Exchange energy of an anisotropic valley: limits and scaling

Student: Exchange contains no mass. So at fixed density, why should an anisotropic valley differ from an isotropic one?

Lecturer: Because the masses decide which states are filled. Let me fix the model. One parabolic valley holds both spins equally, at zero temperature, with a uniform neutralising background. The interaction is C/r, with C = e²/(4πε₀κ). The exchange energy is the first-order term, evaluated in the noninteracting ground state. All energies are per electron.

In 2D the masses are m_t and m_l. In 3D they are m_t, m_t and m_l. Define

ρ = m_t/m_l, L = ln(1/ρ),
m_d = (m_t m_l)^(1/2) in 2D, m_d = (m_t² m_l)^(1/3) in 3D.

This m_d is the density-of-states mass of the valley.

Student: What does dimensional analysis give before any integral?

Lecturer: C is an energy times a length. Exchange is linear in C, and the filled region is fixed by the density n and by ρ. In d dimensions it must therefore be C n^(1/d) times a function of ρ. The kinetic energy contains no C. Substitute k_i = √(m_i/m_d) q_i. The Jacobian is 1, the band becomes ħ²q²/(2m_d), and the Fermi ellipsoid becomes a sphere of radius k_F, with

k_F = (2πn)^(1/2) in 2D, k_F = (3π²n)^(1/3) in 3D.

So the kinetic energy is the isotropic one with mass m_d:

ε_k = ħ²k_F²/(4m_d) in 2D, ε_k = 3ħ²k_F²/(10m_d) in 3D.

Student: But the same substitution distorts the interaction. You have moved the anisotropy, not removed it.

Lecturer: Moved it to a place where it factors out. Exchange sums the interaction at transfer Q over the overlap of two filled spheres displaced by Q. That overlap depends on |Q| alone. The interaction, 2πC/|k−k′| in 2D and 4πC/|k−k′|² in 3D, becomes its isotropic form times a function of direction. The radial integral is then the isotropic one, and the direction leaves an average. With u the unit vector along Q,

φ₂ = ⟨(Σ m_i u_i²/m_d)^(−1/2)⟩, φ₃ = ⟨(Σ m_i u_i²/m_d)^(−1)⟩.

For the radial part in 2D, put x = Q/(2k_F). The overlap area is 2k_F²[arccos x − x√(1−x²)], and the bracket integrates to 2/3 over 0 < x < 1. In 3D the overlap volume is (4π/3)k_F³(1 − 3x/2 + x³/2), whose last factor integrates to 3/8. Hence

ε_x = −(4/3π) C k_F φ₂ in 2D,
ε_x = −(3/4π) C k_F φ₃ in 3D.

The angular integrals give, for ρ < 1,

φ₂ = (2/π) ρ^(1/4) K(m = 1−ρ),
φ₃ = ρ^(1/6) arcsin(√(1−ρ))/√(1−ρ),

where K(m) = ∫₀^(π/2) dθ/√(1 − m sin²θ).

Student: Could stretching the ellipse ever strengthen exchange in 2D?

Lecturer: No. Gauss's relation K(1−ρ) = π/[2 AGM(1,√ρ)] gives φ₂ = ρ^(1/4)/AGM(1,√ρ). The arithmetic-geometric mean of two unequal positive numbers exceeds their geometric mean, here ρ^(1/4). So φ₂ < 1 unless ρ = 1.

Student: Then a slight anisotropy should cost something linear in 1−ρ.

Lecturer: The linear term averages out. In 2D, with θ measured from the m_t axis, the sum in the average is

cosh(L/2) − sinh(L/2) cos 2θ.

Expand its inverse square root to order L². The cosh contributes −L²/16 and the squared cosine term +3L²/64. In 3D, with u the component along the m_l axis, the sum is

1 + L(u² − 1/3) + L²(1 + 3u²)/18 + …

Its inverse averages to 1 − L²/9 + 4L²/45. Therefore

φ₂ = 1 − L²/64 + O(L⁴),
φ₃ = 1 − L²/45 + O(L³).

The 2D series is even in L because exchanging the two axes changes nothing.

Student: And when ρ goes to zero? K diverges there.

Lecturer: Logarithmically, and the prefactor wins. With t = tan θ,

K(1−ρ) = ∫₀^∞ dt/√[(1+t²)(ρ+t²)].

The map t → √ρ/t exchanges the parts below and above t = ρ^(1/4), so K is twice the lower part. There t² ≤ √ρ, and 1/√(1+t²) can be expanded. The terms of order √ρ cancel, leaving, with Λ = ln(4/√ρ),

φ₂ ≈ (2/π) ρ^(1/4) [Λ + (ρ/4)(Λ − 1)].

In 3D, arcsin√(1−ρ) = π/2 − arcsin√ρ, so

φ₃ ≈ ρ^(1/6) (π/2 − √ρ).

Student: What about ρ > 1?

Lecturer: In 2D, replace ρ by 1/ρ. In 3D the ellipsoid is flattened instead of elongated, and the arcsine continues to

φ₃ = ρ^(1/6) arsinh(√(ρ−1))/√(ρ−1).

For large ρ, with ℓ = ln(2√ρ), this becomes

φ₃ ≈ ρ^(−1/3) [ℓ + (2ℓ − 1)/(4ρ)].

Student: Where does "slightly anisotropic" end?

Lecturer: Define the crossover as the point where the two limiting forms meet. In 2D, 1 − L²/64 meets (2/π)ρ^(1/4)Λ at ρ = 0.0696. In 3D, 1 − L²/45 meets ρ^(1/6)(π/2 − √ρ) at ρ = 0.0654.

Now take an in-plane X valley modelled on AlAs, with assumed masses m_t = 0.2 and m_l = 1.1 in units of the free-electron mass. Then ρ = 0.182, on the weakly anisotropic side of both crossovers. The full 2D formula gives φ₂ = 0.9564. The quadratic form gives 0.9546 and the leading logarithmic form 0.9306. A bulk valley with the same m_t and m_l has φ₃ = 0.9405.

φ₂, the factor by which anisotropy reduces the 2D exchange energy at fixed density, is plotted against ρ together with its two limiting forms. The full curve follows the quadratic form near ρ = 1 and the logarithmic form at small ρ, and it passes slightly above the point where the two meet, at ρ = 0.0696. The X valley, at ρ = 0.182, lies where the quadratic form is still close to the full curve.

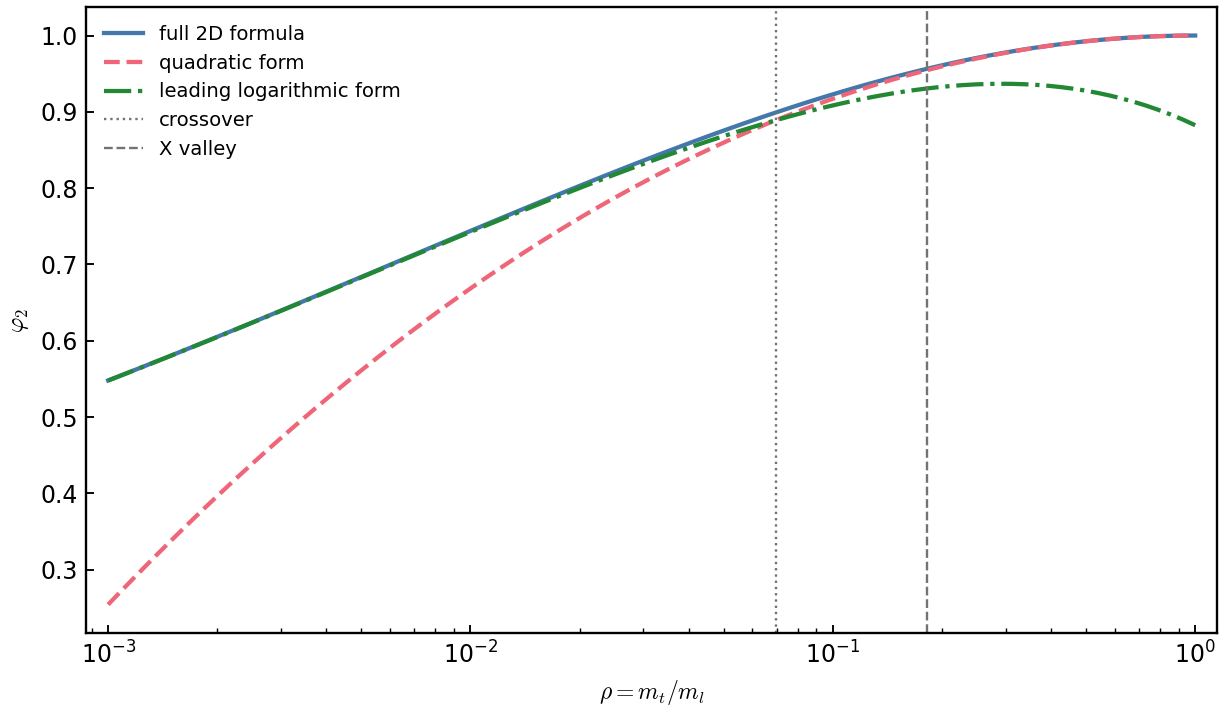

Student: So exchange shrinks with anisotropy. Then it also matters less?

Lecturer: Compare it with the kinetic energy before deciding. In 2D,

|ε_x|/ε_k = 16 φ₂ m_d C/(3πħ²k_F).

Hold n and m_t fixed and let m_l grow. Since m_d = m_t ρ^(−1/2), the ratio tends to

(32/3π²) (m_t C/ħ²k_F) ρ^(−1/4) Λ,

which diverges. Both energies vanish, but the kinetic energy vanishes faster.

Student: And the crossover in density?

Lecturer: Use a* = ħ²/(m_d C) and r_s = 1/(a*√(πn)), so that k_F a* = √2/r_s in 2D. The two energies are equal in magnitude at

k_F a* = 16φ₂/(3π), or r_x = 3√2π/(16φ₂).

Thus ε_k + ε_x = ε_k(1 − r_s/r_x). At high density, exchange is a correction linear in r_s. At low density it is the larger term. In 3D the crossover is at k_F a* = 5φ₃/(2π).

Student: At low density, what right have you to a first-order result?

Lecturer: The sum is the expectation value of the full Hamiltonian in the filled-ellipse state. By the variational principle it bounds the model's ground-state energy from above at every density. As a function of k_F it is a parabola through zero, lowest at half the crossover k_F. In 2D that is one quarter of the crossover density.

Student: Numbers, please.

Lecturer: Take a layer of zero thickness embedded in a medium with the static dielectric constant of AlAs, κ = 10.06 (compiled value, Ioffe Institute, 300 K). The model keeps this κ at zero temperature. Then a* = 1.13 nm and r_x = 0.871, which corresponds to n = 3.26 × 10¹³ cm⁻².

At n = 5 × 10¹¹ cm⁻²:
r_s = 7.03
ε_k = 1.28 meV
ε_x = −10.3 meV
|ε_x|/ε_k = 8.07

At n = 10¹⁴ cm⁻²:
r_s = 0.497
ε_k = 255 meV
ε_x = −146 meV
|ε_x|/ε_k = 0.571

The two densities lie on opposite sides of the crossover. For the bulk valley with the same κ, the crossover is at n = 4.13 × 10¹⁸ cm⁻³. These are results of the model with its assumed masses.